# Unphysical poles in excited-to-excited state moments

## Problem 1. The linear response and its modes

Set $\hbar=1$ and use a finite orthonormal basis in which Hamiltonian and observables are real symmetric matrices. In time-dependent Hartree–Fock theory (TDHF) the one-particle density matrix obeys $P^2=P$ and

$$i\dot P=[F(P)+\lambda(t)B,\,P],\qquad F(P)=h+G(P).\tag{1}$$

Here $h$ is the one-electron Hamiltonian and $B$ a probe. The Coulomb and exchange potential $G$ is linear, with $G(\eta^\dagger)=G(\eta)^\dagger$ and $\mathrm{Tr}[\eta\,G(\zeta)]=\mathrm{Tr}[G(\eta)\,\zeta]$. Traces run over spin orbitals, $\langle A\rangle=\mathrm{Tr}(AP)$, and the scalar product is $(\eta,\zeta)=\mathrm{Tr}(\eta^\dagger\zeta)$. The reference $P_0$ commutes with $F_0=F(P_0)$. Find the linear response to $\lambda=ue^{-i\omega t}+\text{c.c.}$ and its poles.

### Solution

**Lecturer:** Write $P=P_0+(u\rho e^{-i\omega t}+\text{h.c.})$. To first order, idempotency gives $\rho=P_0\rho+\rho P_0$, so $\rho$ lies in the virtual–occupied and occupied–virtual blocks. Mark that part of a matrix by "off", and define

$$S\eta=[\eta,P_0],\qquad E\eta=S[F_0,\eta]+G(\eta)_{\rm off}.$$

$S$ keeps the first of these blocks, reverses the sign of the second and removes the diagonal blocks, so $S^2\eta=\eta_{\rm off}$. On off-diagonal matrices, $E$ and $S$ are the Hessian $E^{[2]}$ and the metric $S^{[2]}$, both Hermitian. The first order of (1) is $\omega\rho=[F_0,\rho]+[G(\rho)+B,P_0]$. Applying $S$ gives

$$(\omega S-E)\rho=B_{\rm off}.\tag{2}$$

**Student:** Your metric is indefinite. Why should the poles be real?

**Lecturer:** We take as a premise that the reference is stable: $E$ is positive definite on the perturbations considered. Then $E^{-1/2}SE^{-1/2}$ is Hermitian and invertible, so $E\xi=\omega S\xi$ has a complete set of solutions with real, nonzero frequencies. Taking the adjoint pairs each mode $\xi_k$ of frequency $\omega_k>0$ with a mode $\xi_k^\dagger$ of frequency $-\omega_k$. Normalize by $(\xi_k,S\xi_l)=\delta_{kl}$; the partners then have norm $-1$. Expanding an off-diagonal $w$ in the $S\xi_k$ and $S\xi_k^\dagger$ gives

$$(\omega S-E)^{-1}w=\sum_k\left[\frac{\xi_k\,(\xi_k,w)}{\omega-\omega_k}-\frac{\xi_k^\dagger\,(\xi_k^\dagger,w)}{\omega+\omega_k}\right].\tag{3}$$

The $\omega_k$ are the excitation energies. Near a nondegenerate one, $\rho\to\xi_kB_{k0}/(\omega-\omega_k)$, with the transition moment $B_{k0}=(\xi_k,B)$. We choose real modes, so $B_{0k}=B_{k0}$.

## Problem 2. The double residue

Drive the system with $\lambda=ue^{-i\omega t}+ve^{-i\omega't}+\text{c.c.}$ Let $\Gamma$ be the coefficient of $uv^*e^{-i\sigma t}$ in $P$, where $\sigma=\omega-\omega'$. Take two nondegenerate modes with $\omega_f>\omega_g$ and $B_{f0}B_{0g}\ne0$, and let $\omega_f-\omega_g$ differ from every $\omega_k$. Find the equations for

$$\gamma=\lim_{\omega\to\omega_f,\ \omega'\to\omega_g}\frac{(\omega-\omega_f)(\omega'-\omega_g)}{B_{f0}B_{0g}}\,\Gamma .$$

### Solution

**Lecturer:** Let $\rho$ and $\rho'$ solve (2) at $\omega$ and $\omega'$. The terms proportional to $uv^*$ in (1) are

$$\sigma\Gamma=[F_0,\Gamma]+[G(\Gamma),P_0]+[G(\rho)+B,\rho'^\dagger]+[G(\rho'^\dagger)+B,\rho].\tag{4}$$

Those in $P^2=P$ give $\Gamma=P_0\Gamma+\Gamma P_0+\{\rho,\rho'^\dagger\}$, where the braces denote the anticommutator.

**Student:** The probe appears explicitly in (4). A moment between two states cannot depend on how I excited them.

**Lecturer:** The terms $[B,\rho'^\dagger]$ and $[B,\rho]$ contain one resonant denominator each, and we multiply by two vanishing factors. Both terms drop out. In the remaining ones $B_{f0}B_{0g}$ divides out. From here on $\sigma=\omega_f-\omega_g$, and

$$\sigma\gamma=[F_0,\gamma]+[G(\gamma),P_0]+C,\qquad C=[G(\xi_f),\xi_g^\dagger]+[G(\xi_g^\dagger),\xi_f],\tag{5}$$

$$\gamma=P_0\gamma+\gamma P_0+\{\xi_f,\xi_g^\dagger\}.\tag{6}$$

We define the moment between the excited states as $A_{gf}=\mathrm{Tr}(A\gamma)$. Problem 4 shows that this definition returns $\langle g|A|f\rangle$ when it is applied to the many-electron Schrödinger equation.

## Problem 3. The relaxation term

Solve (5) and (6), and find the condition under which $A_{gf}$ diverges.

### Solution

**Lecturer:** Split $\gamma=D+Z$ into a block-diagonal and an off-diagonal part. The anticommutator in (6) is block diagonal. The occupied block of (6) makes $D$ equal to minus the anticommutator, and the virtual block makes it equal to the anticommutator itself:

$$D=(1-2P_0)\{\xi_f,\xi_g^\dagger\}.\tag{7}$$

**Student:** That is already a transition density built from the two modes. Why not stop there?

**Lecturer:** Because $Z=0$ does not solve (5) unless a source vanishes. Apply $S$ to (5). The commutator $[F_0,D]$ is block diagonal and drops out, leaving

$$(\sigma S-E)Z=W,\qquad W=G(D)_{\rm off}+[C,P_0].\tag{8}$$

This is the linear response equation (2) at the frequency $\sigma$, with $W$ in the place of the probe. Therefore

$$A_{gf}=\mathrm{Tr}(AD)-\Big(A,\ \big[E-(\omega_f-\omega_g)S\big]^{-1}W\Big).\tag{9}$$

Call the first term unrelaxed and the second the relaxation term. With $V_k=(\xi_k,W)$ and $V_k'=(\xi_k^\dagger,W)$, expansion (3) turns this into

$$A_{gf}=\mathrm{Tr}(AD)+\sum_kA_{0k}\left[\frac{V_k}{\omega_f-\omega_g-\omega_k}-\frac{V_k'}{\omega_f-\omega_g+\omega_k}\right].\tag{10}$$

Now vary a parameter, such as the geometry, so that $\omega_f-\omega_g$ passes through a nondegenerate $\omega_k$. The moment diverges there if $A_{0k}V_k\ne0$ at the crossing. The sum includes $k=g$, for which the condition reads $\omega_f=2\omega_g$.

**Student:** Perhaps exchange is to blame, and a density functional cures it.

**Lecturer:** In adiabatic time-dependent density functional theory, $F$ is a nonlinear function of the instantaneous $P$. Let $G$ be its first derivative at $P_0$ and $G_2$ its second. Problem 1 is unchanged. In (4), $G(\Gamma)$ is joined by $G_2(\rho,\rho'^\dagger)$, so $W$ gains the term $G_2(\xi_f,\xi_g^\dagger)_{\rm off}$. Equations (9) and (10) keep their form, with the same condition for a pole.

## Problem 4. The many-electron response

Apply the same double residue to the many-electron Schrödinger equation in the same finite basis, which defines the exact response here. Let the ground state $|0\rangle$ be nondegenerate. Show that the pole is absent.

### Solution

**Lecturer:** The projector $P=|\Psi\rangle\langle\Psi|$ is idempotent and obeys (1), with $h$ replaced by the full Hamiltonian $H$, with $G=0$, and with traces taken over many-electron states. Problems 1 to 3 therefore apply. The reference is $P_0=|0\rangle\langle0|$, and the modes are $\xi_k=|k\rangle\langle0|$, where $|k\rangle$ are the excited eigenstates of $H$. Equation (7) gives $D=|f\rangle\langle g|$. Every term of $W$ contains $G$, so $W=0$ and every $V_k$ vanishes. Hence

$$A_{gf}=\langle g|A|f\rangle ,$$

and the residue at $\omega_f-\omega_g=\omega_k$ is zero.

**Student:** But the exact quadratic response does have poles at $\sigma=\omega_k$. With $G=0$, equation (4) still makes me invert $\sigma S-E$.

**Lecturer:** Its source is then $[B,\rho'^\dagger]+[B,\rho]$. In that off-diagonal part, the pole in $\sigma$ multiplies a pole in $\omega$ or a pole in $\omega'$, and such products do not survive the double residue. In a self-consistent field the potential $G(\rho)$ is itself resonant. The source then contains both resonances at once, and the inversion multiplies them by a third.

**Student:** The condition is $\omega_f=\omega_g+\omega_k$, which looks like energy conservation. Could the divergence be a physical resonance?

**Lecturer:** For normalized states, the Cauchy–Schwarz inequality gives

$$|\langle g|A|f\rangle|\le\|A\|,\tag{11}$$

where $\|A\|$ is the largest modulus of an eigenvalue of the many-electron operator $A$. This is finite in a finite basis, and degeneracies do not affect the inequality. A value beyond it is not a matrix element of $A$ between any two normalized states. In that sense the pole is unphysical.

## Problem 5. The modes of a butadiene model

Model the $\pi$ system of butadiene by four electrons on a chain of four sites. The hopping matrix element is $-t_1$ on the outer bonds and $-t_2$ on the central bond, with

$$t_1=t(1+\delta),\qquad t_2=t(1-\delta),\qquad t>0,\quad|\delta|<1.$$

Two electrons on one site repel with energy $U>0$. Site $j$ has the fixed coordinate $(5/2-j)d$ along the chain. The observable $x$ is the sum of the electron coordinates, so the dipole is $-ex$. Find the singlet TDHF modes of the closed-shell reference.

### Solution

**Lecturer:** Singlet perturbations are the same for both spins. We use $4\times4$ matrices, and $\mathrm{Tr}$ is twice their trace. Coulomb and exchange terms cancel for equal spins, so $G(\eta)$ is $U$ times the diagonal of $\eta$ in the site basis. Call that diagonal the site density.

Put $R=\sqrt{t_2^2+4t_1^2}$, $\cos2\theta=t_2/R$, $\sin2\theta=2t_1/R$, $s=\sin\theta$ and $c=\cos\theta$. The eigenvectors of $h$ are

$$|1\rangle=\tfrac1{\sqrt2}(s,c,c,s),\qquad|2\rangle=\tfrac1{\sqrt2}(c,s,-s,-c),$$

$$|3\rangle=\tfrac1{\sqrt2}(c,-s,-s,c),\qquad|4\rangle=\tfrac1{\sqrt2}(s,-c,c,-s).$$

Their energies are $-\Delta_b/2$, $-\Delta_a/2$, $\Delta_a/2$ and $\Delta_b/2$, with $\Delta_a=R-t_2$ and $\Delta_b=R+t_2$.

**Student:** Those orbitals ignore $U$. Are they self-consistent, and is the reference stable?

**Lecturer:** Filling orbitals 1 and 2 puts $(s^2+c^2)/2=1/2$ electron of each spin on every site. Thus $F_0=h+U/2$ has the same orbitals. For singlet perturbations, $(\eta,E\eta)$ consists of positive orbital energy gaps times squared amplitudes, plus $2U$ times the summed squares of the site densities. So $E$ is positive definite on them.

The modes are even or odd under reversal of the chain. The even excitations $1\to3$ and $2\to4$ have the same gap $R$ and the same site density. Their difference has zero site density, so

$$\xi_f=\tfrac12\big(|4\rangle\langle2|-|3\rangle\langle1|\big),\qquad G(\xi_f)=0,\qquad\omega_f=R.$$

Their sum has a nonzero site density, so the repulsion raises its frequency above $R$. The odd modes have the form

$$\xi=\tfrac1{\sqrt2}\big(X_a|3\rangle\langle2|+X_b|4\rangle\langle1|+Y_a|2\rangle\langle3|+Y_b|1\rangle\langle4|\big).$$

In the coordinates $(X_a,X_b,Y_a,Y_b)$, our scalar product is the ordinary dot product. The site-by-site products of orbitals 2 and 3, and of orbitals 1 and 4, are

$$\nu_a=\tfrac12(c^2,-s^2,s^2,-c^2),\qquad\nu_b=\tfrac12(s^2,-c^2,c^2,-s^2).$$

Their dot products form a matrix $K$ with $K_{aa}=K_{bb}=1/2-q$ and $K_{ab}=q$, where $q=t_1^2/R^2$. With $T=X+Y$ and $\Delta=\mathrm{diag}(\Delta_a,\Delta_b)$, the mode equations are

$$\Delta X+UKT=\omega X,\qquad\Delta Y+UKT=-\omega Y.$$

Their sum and difference give $(\Delta+2UK)T=\omega(X-Y)$ and $\Delta(X-Y)=\omega T$. Hence $\omega^2$ is an eigenvalue of

$$\Delta^{1/2}(\Delta+2UK)\Delta^{1/2}=\begin{pmatrix}\Delta_a[\Delta_a+U(1-2q)]&4Uqt_1\\4Uqt_1&\Delta_b[\Delta_b+U(1-2q)]\end{pmatrix}.\tag{12}$$

For a unit eigenvector $(e_a,e_b)$, the normalized amplitudes are

$$T_\mu=\sqrt{\Delta_\mu/\omega}\;e_\mu,\qquad X_\mu=\tfrac12T_\mu\,(1+\omega/\Delta_\mu),\qquad\mu=a,b.$$

Call the lower odd mode $g$, with its sign fixed by $e_a>0$, and the upper one $g'$.

## Problem 6. The residue in closed form

Evaluate (10) for the absorption $g\to f$, at values of $\delta$ with $\omega_g<\omega_f$. Decide whether the coupling $V_g$ vanishes.

### Solution

**Student:** Mode $f$ has zero site density, so $x_{0f}=0$. How can it appear in a double residue?

**Lecturer:** The probe need not be the observable. Take for $B$ the operator $x/d$ plus the matrix with unit entries between sites 2 and 3. Then $B_{f0}=\sin2\theta$ and $B_{0g}=x_{0g}/d$, and $B$ drops out as in Problem 2.

For each odd mode define $p_k=X_a-X_b$ and $\tau_k=T_a-T_b$. The orbital matrix elements of the coordinate are $x_{23}=(1/2+\cos2\theta)d$, $x_{14}=(1/2-\cos2\theta)d$ and $x_{12}=x_{34}=d\sin2\theta$. The first two give

$$x_{0k}=\sqrt2\,d\left[\tfrac12(T_a+T_b)+\tau_k\cos2\theta\right].$$

Multiplying out (7) with the amplitudes of $g$ gives

$$D=\frac{X_a\big(|4\rangle\langle3|+|2\rangle\langle1|\big)-X_b\big(|3\rangle\langle4|+|1\rangle\langle2|\big)}{2\sqrt2}.$$

The site-by-site product of orbitals 1 and 2 equals that of orbitals 3 and 4, namely $m=\tfrac12sc\,(1,1,-1,-1)$. So $D$ has the site density $p_gm/\sqrt2$, and $\mathrm{Tr}(xD)=\sqrt2\,p_gd\sin2\theta$.

For $W$ we need the dot products

$$m\cdot\nu_a=-m\cdot\nu_b=\kappa,\qquad\kappa=\frac{t_1t_2}{2R^2}.$$

The term $G(D)_{\rm off}$ is odd and has the coordinates $U\kappa p_g(1,-1,1,-1)$. Since $G(\xi_f)=0$, we have $C=[G(\xi_g^\dagger),\xi_f]$, whose off-diagonal part comes from the diagonal blocks of $G(\xi_g^\dagger)$. The nonzero elements of those blocks connect orbital 1 with 2 and orbital 3 with 4, and they equal $U\kappa\tau_g/\sqrt2$. The commutator then gives $[C,P_0]$ the coordinates $U\kappa\tau_g(1,-1,0,0)$. Adding the two terms,

$$W=U\kappa\,(p_g+\tau_g,\ -p_g-\tau_g,\ p_g,\ -p_g).$$

Taking the adjoint of a mode interchanges $X$ and $Y$, so

$$V_k=U\kappa\,(\tau_gp_k+p_g\tau_k),\qquad V_k'=U\kappa\,[\tau_g(\tau_k-p_k)+p_g\tau_k].$$

With $\sigma=R-\omega_g$, the moment is

$$x_{gf}=\sqrt2\,p_gd\sin2\theta+\sum_{k=g,g'}x_{0k}\left[\frac{V_k}{\sigma-\omega_k}-\frac{V_k'}{\sigma+\omega_k}\right].\tag{13}$$

**Student:** There are two contributions to $W$. I would expect them to cancel at the pole.

**Lecturer:** For $k=g$ they are equal and add:

$$V_g=2U\kappa\,p_g\tau_g.\tag{14}$$

The off-diagonal element of (12) is positive, so its lower eigenvector has $e_a>0>e_b$. Then $T_a$ and $X_a$ are positive while $T_b$ and $X_b$ are negative. Both $p_g$ and $\tau_g$ are positive, and $V_g>0$ for every $U>0$. The upper mode produces no pole, because $\omega_{g'}>\Delta_b>R>\sigma$. The divergence is thus at $R=2\omega_g$, provided that $x_{0g}\ne0$ there.

## Problem 7. Excited-state absorption in the butadiene model

Take the assumed parameters $t=$ 2.5 eV and $U=$ 2 eV; all numbers below belong to this model. Locate the pole as a function of $\delta$, follow $x_{gf}$ through it, and compare with the bound (11) and with the many-electron solution.

### Solution

**Lecturer:** Solving $R=2\omega_g$ with (12) gives $\delta_*=$ −0.221. At that point $\omega_g=\sigma=$ 2.47 eV and $\omega_f=$ 4.95 eV. The residue is nonzero, since $x_{0g}/d=$ 1.39 and (14) gives $V_g=$ 0.478 eV.

The detuning $\sigma-\omega_g$ crosses zero with a slope of −6.86 eV per unit of $\delta$. Dividing $x_{0g}V_g$ by this slope gives the leading behavior

$$\frac{x_{gf}}{d}\simeq\frac{\Lambda}{\delta-\delta_*},$$

with $\Lambda=$ −0.0970. The line strength $x_{gf}^2$ of the absorption therefore diverges as $(\delta-\delta_*)^{-2}$. Equation (13) gives these values on the two sides:

| $\delta$ | $\omega_g$ (eV) | $\sigma$ (eV) | unrelaxed $x_{gf}/d$ | full TDHF $x_{gf}/d$ |
|---|---|---|---|---|
| 0.0786 | 4.06 | 1.81 | 1.40 | 1.17 |
| −0.121 | 2.96 | 2.25 | 1.26 | 0.322 |
| −0.211 | 2.52 | 2.45 | 1.18 | −8.53 |
| −0.231 | 2.43 | 2.50 | 1.16 | 10.8 |
| −0.321 | 2.03 | 2.70 | 1.06 | 1.97 |

The largest eigenvalue of $x$ belongs to the state with sites 1 and 2 doubly occupied, so $\|x\|=2(3/2+1/2)d=4d$. The third and fourth rows, at $\delta_*\pm$ 0.01, have opposite signs, and both violate (11).

Compare the full moment (13) with its unrelaxed part and with the bound $4d$: the figure shows their moduli against $\delta$ on a logarithmic scale, for $t=$ 2.5 eV and $U=$ 2 eV. The unrelaxed moment passes smoothly through $\delta_*=$ −0.221 and stays below the bound, while the full moment diverges there and exceeds the bound on both sides of the pole. The sharp dip to the right of the pole is a zero of $x_{gf}$, where the relaxation term cancels the unrelaxed one.

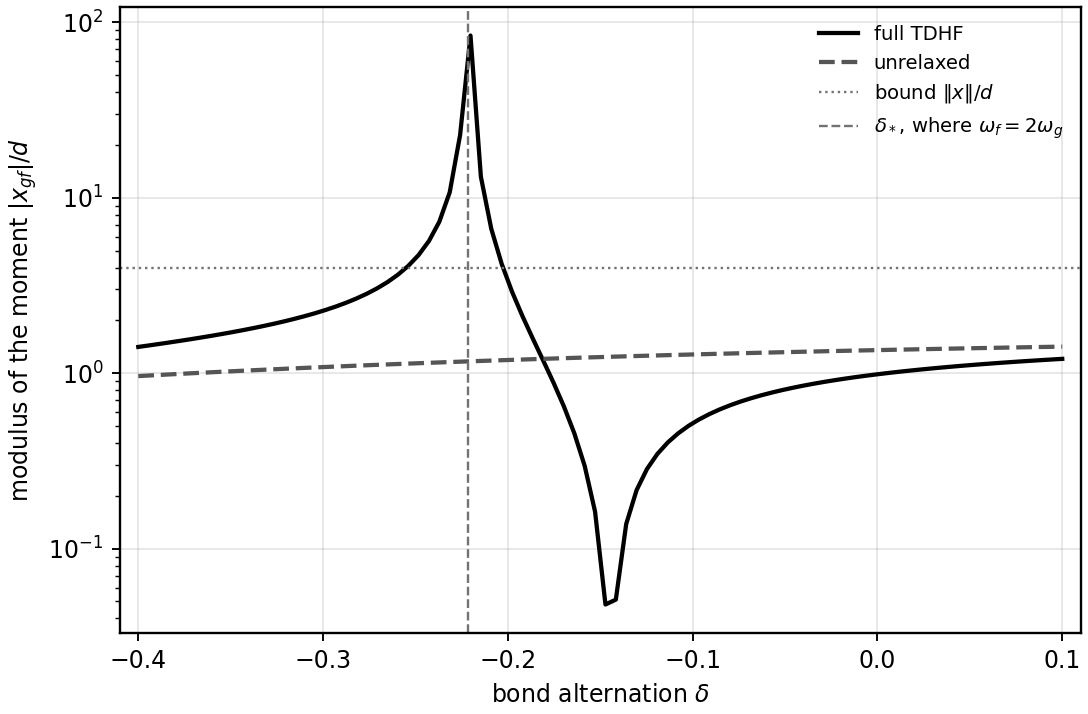

**Student:** Then I add a damping, $\sigma\to\sigma+i\epsilon$, or I drop the relaxation term.

**Lecturer:** With damping, the resonant term at the crossing has the modulus $|x_{0g}V_g|/\epsilon$, so your choice of $\epsilon$ sets its size. The unrelaxed moment respects the bound in every row, but it is no longer the double residue of (1). Dropping the relaxation term also changes the result away from the pole: in the first row, $x_{gf}/d$ goes from 1.17 to 1.40.

**Student:** And what does the same Hamiltonian give at $\delta_*$ without the self-consistent field approximation?

**Lecturer:** Diagonalize it among the 36 determinants with two electrons of each spin. It commutes with reversal of the chain and with the interchange of occupied and empty sites. Count the ground state as even under both operations; $x$ is odd under both. The lowest singlet that is odd under both lies 2.71 eV above the ground state, and $x$ connects it to singlets that are even under both.

The two lowest excited singlets of that kind lie 1.05 eV and 2.37 eV above the absorbing state. Their moments from it have the moduli 1.16 $d$ and 1.68 $d$, both below $4d$. At the geometry where the TDHF line strength is infinite, the many-electron line strengths of these two absorptions are 1.34 $d^2$ and 2.83 $d^2$.